# Skin depth and surface impedance of a good conductor

## Premises and conventions

A homogeneous, isotropic, non-magnetic conductor fills the half-space $z>0$. Its plane surface is $z=0$. SI units are used, and every field oscillates at one angular frequency $\omega>0$, written as

$$
\mathbf E(\mathbf r,t)=\mathrm{Re}\left[\mathbf E(\mathbf r)\,e^{-i\omega t}\right],
$$

and likewise for $\mathbf H$ and the current density $\mathbf J$. With this sign of the exponent, a factor $e^{i\varphi}$ with $0<\varphi<\pi$ in a complex amplitude is a delay by the phase $\varphi$.

The material enters through three premises.

1. The conduction current obeys the local Ohm law $\mathbf J=\sigma\mathbf E$ with a real, positive conductivity $\sigma$ that does not depend on frequency in the range considered.
2. The bound charges contribute a real relative permittivity $\varepsilon_b\ge 1$, which is also independent of frequency in that range.
3. The conductor is good, which means that the parameter
$$
s=\frac{\varepsilon_0\varepsilon_b\,\omega}{\sigma}
$$
is much smaller than one.

The third premise is used only where the text says so. The steps before it hold for any $s>0$.

## The wave equation in the conductor

The laws of Faraday and Ampère–Maxwell read

$$
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=\sigma\mathbf E-i\omega\varepsilon_0\varepsilon_b\mathbf E=\sigma(1-is)\,\mathbf E .
$$

The parameter $s$ is therefore the ratio of the magnitudes of displacement current and conduction current.

The divergence of a curl vanishes. The second law then gives $\sigma(1-is)\nabla\cdot\mathbf E=0$. Since $1-is\neq0$, it follows that $\nabla\cdot\mathbf E=0$, and there is no space charge inside the conductor.

Take the curl of Faraday's law and use $\nabla\times(\nabla\times\mathbf E)=\nabla(\nabla\cdot\mathbf E)-\nabla^2\mathbf E=-\nabla^2\mathbf E$. This gives

$$
\nabla^2\mathbf E+k^2\mathbf E=0,\qquad k^2=i\omega\mu_0\sigma\,(1-is).
$$

## The diffusion limit

For $s\ll1$ the term $-is$ is dropped, so that

$$
k^2= i\omega\mu_0\sigma .
$$

Since $-i\omega$ stands for $\partial/\partial t$, the wave equation becomes, in the time domain,

$$
\nabla^2\mathbf E=\mu_0\sigma\,\frac{\partial\mathbf E}{\partial t}.
$$

This is a diffusion equation with diffusivity $D=1/(\mu_0\sigma)$. Multiplication by $\sigma$ shows that $\mathbf J$ obeys the same equation. So does $\mathbf H$, as one sees by taking the curl of $\nabla\times\mathbf H=\sigma\mathbf E$ and using $\nabla\cdot\mathbf H=0$.

To take the root of $k^2$, note that $(1+i)^2=2i$, so that $i=\left[(1+i)/\sqrt2\right]^2$. The root with positive imaginary part is

$$
k=\frac{1+i}{\sqrt2}\sqrt{\omega\mu_0\sigma}=\frac{1+i}{\delta},
\qquad
\delta=\sqrt{\frac{2}{\mu_0\sigma\omega}}=\sqrt{\frac{2D}{\omega}} .
$$

The length $\delta$ is the classical skin depth.

The error made by dropping $-is$ can be bounded. Before the approximation, the wavenumber is

$$
k_{\rm full}=\frac{1+i}{\delta}\,r,\qquad r=\sqrt{1-is},\qquad \mathrm{Re}\,r>0 .
$$

The real part of $r^2=1-is$ gives $(\mathrm{Re}\,r)^2-(\mathrm{Im}\,r)^2=1$. Two consequences follow. First, $\mathrm{Re}\,r>|\mathrm{Im}\,r|$, so $\mathrm{Im}\,k_{\rm full}=(\mathrm{Re}\,r+\mathrm{Im}\,r)/\delta$ is positive, and $k_{\rm full}$ is the root that continues $k$. Second, $\mathrm{Re}\,r\ge1$, so $|r+1|\ge2$, and from $(r-1)(r+1)=-is$

$$
\left|\frac{k_{\rm full}}{k}-1\right|=|r-1|=\frac{s}{|r+1|}\le\frac s2 .
$$

The relative error of the diffusion result for $k$ is at most $s/2$.

## The field in the half-space

Let the fields depend on $z$ alone. The $z$ component of each curl then vanishes, and the two Maxwell equations give $H_z=0$ and $E_z=0$. The fields are transverse. Choose the $x$ axis along a linearly polarised electric field, so that $\mathbf E=E(z)\,\hat{\mathbf x}$. The wave equation becomes

$$
\frac{d^2E}{dz^2}+k^2E=0,\qquad E(z)=A\,e^{ikz}+B\,e^{-ikz}.
$$

Because $\mathrm{Im}\,k>0$, the second term grows without limit as $z\to\infty$. A field that stays bounded in the half-space has $B=0$. With the surface amplitude $A=E_0$, taken real and positive,

$$
E(z)=E_0\,e^{-z/\delta}e^{iz/\delta},\qquad
E_x(z,t)=E_0\,e^{-z/\delta}\cos\left(\omega t-\frac z\delta\right).
$$

The amplitude falls by a factor $e$ over the depth $\delta$. The same length sets the phase: the wavelength in the conductor is $\lambda_c=2\pi\delta$. Over one such wavelength the amplitude drops by the factor $e^{-2\pi}$ = 0.00187.

How much of a wave is left to see when its amplitude decays over the same length that sets its phase? The plot shows $E_x/E_0$ against $z/\delta$ at $\omega t=0$ and a quarter period later, together with the amplitude $e^{-z/\delta}$; in these scaled variables no other parameter enters. The field at $\omega t=0$ first changes sign at $z=\pi\delta/2$, where the amplitude is already down to 0.208 of its surface value, so the reversed field deeper inside is only a shallow dip.

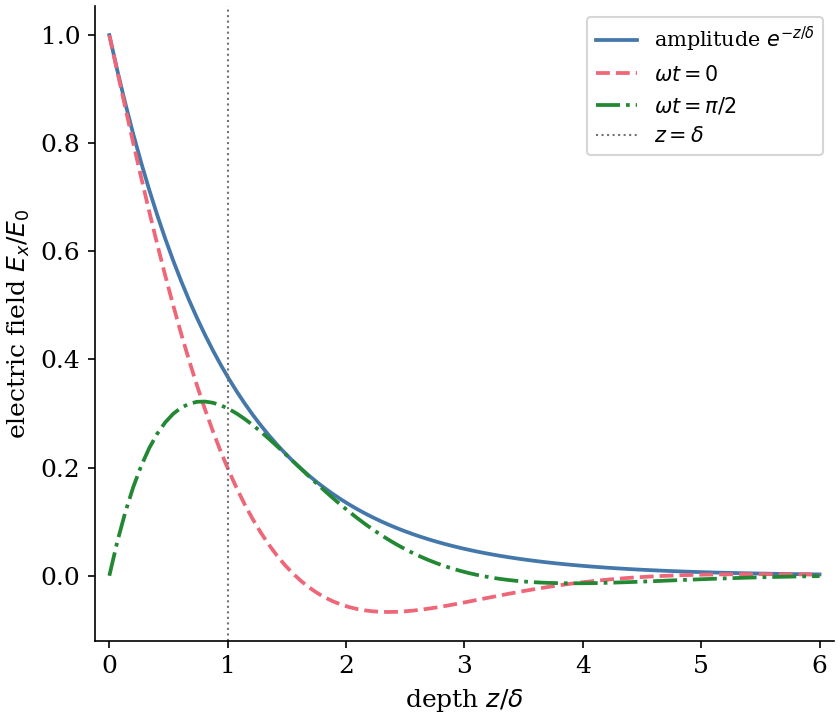

## Optical constants

The complex refractive index $N=n+i\kappa$ is defined by $k=N\omega/c$. With $c^2=1/(\mu_0\varepsilon_0)$, the diffusion result gives

$$
N=\frac{c}{\omega\delta}(1+i),\qquad
\frac{c}{\omega\delta}=\frac1\omega\sqrt{\frac{\mu_0\sigma\omega}{2\mu_0\varepsilon_0}}=\sqrt{\frac{\sigma}{2\varepsilon_0\omega}} .
$$

Hence, to leading order in $s$,

$$
n=\kappa=n_0,\qquad n_0=\sqrt{\frac{\sigma}{2\varepsilon_0\omega}} .
$$

The equality of $n$ and $\kappa$ belongs to this order. Without the approximation, $N^2=\varepsilon_b+i\sigma/(\varepsilon_0\omega)$, whose real part is $n^2-\kappa^2=\varepsilon_b$. Dividing by $n+\kappa$, which is $2n_0$ to leading order, yields

$$
n-\kappa\simeq\frac{\varepsilon_b}{2n_0},\qquad
\frac{n-\kappa}{n_0}\simeq\frac{\varepsilon_b}{2n_0^2}=s .
$$

The relative difference of the two optical constants is thus of first order in $s$.

## Surface impedance

The magnetic field follows from Faraday's law. For $\mathbf E=E(z)\hat{\mathbf x}$ the curl is $(dE/dz)\,\hat{\mathbf y}=ikE\,\hat{\mathbf y}$, and therefore

$$
\mathbf H=H(z)\,\hat{\mathbf y},\qquad H(z)=\frac{k}{\omega\mu_0}E(z).
$$

The surface impedance is the ratio of the tangential fields at the surface,

$$
Z=\frac{E_x(0)}{H_y(0)}=\frac{\omega\mu_0}{k}=\frac{\omega\mu_0\delta}{1+i}=\frac{\omega\mu_0\delta}{2}(1-i).
$$

The definition of $\delta$ gives $\omega\mu_0/2=1/(\sigma\delta^2)$. Inserting this,

$$
\boxed{\,Z=\frac{1-i}{\sigma\delta}\,}
$$

Keeping the displacement current would replace $Z$ by $Z/r$. Since $|r|\ge1$, the relative change is $|1/r-1|=|r-1|/|r|\le s/2$, the same bound as for $k$.

In the present time convention, a series connection of a resistance and an inductance has the impedance $R-i\omega L$. Comparison with $Z=R_s-i\omega L_s$ gives

$$
R_s=\omega L_s=\frac1{\sigma\delta},\qquad
L_s=\frac{1}{\sigma\omega\delta}=\frac{\mu_0\delta}{2}.
$$

The negative imaginary part of $Z$ is therefore inductive. The surface resistance $R_s$ equals the direct-current sheet resistance of a layer of thickness $\delta$ and conductivity $\sigma$.

### The current behind the impedance

The total current per unit width along $y$ is the integral of the current density over depth:

$$
K=\int_0^\infty\sigma E_0e^{ikz}\,dz=\frac{i\sigma E_0}{k}=\sigma\delta E_0\frac{i}{1+i}=\frac{\sigma\delta E_0}{2}(1+i).
$$

The integral converges at the upper limit because $\mathrm{Im}\,k>0$. On the other side,

$$
H_0=\frac{E_0}{Z}=\frac{\sigma\delta E_0}{1-i}=\frac{\sigma\delta E_0}{2}(1+i)=K .
$$

So $Z$ is also the ratio of the surface electric field to the total current per unit width. This agrees with Ampère's law without displacement current, $-dH/dz=\sigma E$, integrated from the surface to infinite depth.

## Phase lag and energy balance

Write $1+i=\sqrt2\,e^{i\pi/4}$. At every depth

$$
H(z)=\frac{\sigma\delta}{\sqrt2}\,e^{i\pi/4}E(z),
$$

and the physical magnetic field is

$$
H_y(z,t)=\frac{\sigma\delta}{\sqrt2}E_0\,e^{-z/\delta}\cos\left(\omega t-\frac z\delta-\frac\pi4\right).
$$

The magnetic field lags the electric field by $\pi/4$, one eighth of a period.

**Stored energy.** The time-averaged electric and magnetic energy densities are

$$
u_e=\frac{\varepsilon_0\varepsilon_b}{4}|E|^2,\qquad u_m=\frac{\mu_0}{4}|H|^2 .
$$

The form of $u_e$ rests on the premise that $\varepsilon_b$ is real and independent of frequency. With $|H|^2=\sigma^2\delta^2|E|^2/2=\sigma|E|^2/(\mu_0\omega)$, the ratio is

$$
\frac{u_m}{u_e}=\frac{\sigma}{\varepsilon_0\varepsilon_b\omega}=\frac1s .
$$

The condition $s\ll1$ that turns the wave equation into a diffusion equation is thus the condition that magnetic energy dominates electric energy.

The magnetic energy per unit area is

$$
\int_0^\infty u_m\,dz=\frac{\mu_0|H_0|^2}{4}\int_0^\infty e^{-2z/\delta}dz=\frac{\mu_0\delta}{8}|H_0|^2=\frac14L_s|H_0|^2 ,
$$

which is the mean energy of the inductance $L_s$ carrying a current of amplitude $|H_0|$ per unit width.

**Dissipated power.** The mean energy flux through the surface is the $z$ component of the averaged Poynting vector:

$$
P=\frac12\mathrm{Re}\left(E_0H_0^*\right)=\frac12\mathrm{Re}(Z)\,|H_0|^2=\frac12R_s|H_0|^2=\frac{|H_0|^2}{2\sigma\delta}.
$$

The Joule heat per unit area is

$$
\int_0^\infty\frac\sigma2|E|^2dz=\frac{\sigma E_0^2}{2}\cdot\frac\delta2=\frac{\sigma\delta}{4}E_0^2 .
$$

Since $|Z|^2=2/(\sigma\delta)^2$, one has $E_0^2=2|H_0|^2/(\sigma\delta)^2$. The heat is then $|H_0|^2/(2\sigma\delta)$, equal to $P$. All power that crosses the surface is turned into heat.

## Absorption of a wave from vacuum

Let the half-space $z<0$ be vacuum, with impedance $Z_0=\mu_0c$, and let a plane wave fall on the surface at normal incidence. Its electric amplitude is $E_i$, and the reflected electric amplitude is $\rho E_i$. The reflected wave travels backwards, so its magnetic amplitude is $-\rho E_i/Z_0$. A finite $\sigma$ allows no current sheet of zero thickness, and both tangential fields are continuous. Their ratio at the surface is

$$
Z_0\frac{1+\rho}{1-\rho}=Z,\qquad \rho=\frac{Z-Z_0}{Z+Z_0}.
$$

From $Z=\omega\mu_0/k=Z_0/N$ with $N=n_0(1+i)$, it follows that $\rho=(1-N)/(1+N)$. The absorbed fraction of the incident power is

$$
\mathcal A=1-|\rho|^2=\frac{|1+N|^2-|1-N|^2}{|1+N|^2}=\frac{4n_0}{(1+n_0)^2+n_0^2}=\frac{4n_0}{2n_0^2+2n_0+1}.
$$

Because $n_0^2=\varepsilon_b/(2s)$ and $\varepsilon_b\ge1$, a small $s$ implies $n_0\gg1$. The leading term is

$$
\mathcal A\simeq\frac{2}{n_0}=\frac{4R_s}{Z_0},
$$

where the last step uses $R_s=\mathrm{Re}(Z_0/N)=Z_0/(2n_0)$.

## Numerical illustration: a model wiring metal at microwave frequency

Consider a thick, flat conductor of a model wiring metal at 300 K, driven at the frequency $f=\omega/2\pi$ = 10 GHz. The conductor is treated as a half-space. Its conductivity at this temperature is assumed to be $\sigma$ = 5 × 10⁷ S/m, real and local, and its background permittivity is assumed to be $\varepsilon_b$ = 10. The results below belong to this model.

The premise of a good conductor is checked first:

$$
s=\frac{\varepsilon_0\varepsilon_b\omega}{\sigma}
$$

has the value 1.11 × 10⁻⁷, far below one. The formulas for $k$ and $Z$ therefore apply, with a relative error of at most $s/2$. They give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Skin depth | $\delta=\sqrt{2/(\mu_0\sigma\omega)}$ | 712 nm |
| Wavelength in the metal | $2\pi\delta$ | 4.47 µm |
| Optical constants | $n=\kappa=\sqrt{\sigma/(2\varepsilon_0\omega)}$ | 6700 |
| Surface resistance and reactance | $R_s=\omega L_s=1/(\sigma\delta)$ | 0.0281 Ω |
| Delay of $H$ behind $E$ | $1/(8f)$ | 12.5 ps |
| Energy ratio | $u_m/u_e=1/s$ | 8.99 × 10⁶ |
| Absorbed fraction at normal incidence | $4n_0/(2n_0^2+2n_0+1)$ | 2.98 × 10⁻⁴ |

The surface impedance is thus $Z=(1-i)R_s$ with $R_s$ = 0.0281 Ω.

Let the magnetic field at the surface have the amplitude $|H_0|$ = 100 A/m. The electric amplitude there is $E_0=|Z||H_0|=\sqrt2R_s|H_0|$ = 3.97 V/m, and the heat produced per unit area is $P=R_s|H_0|^2/2$ = 140 W/m².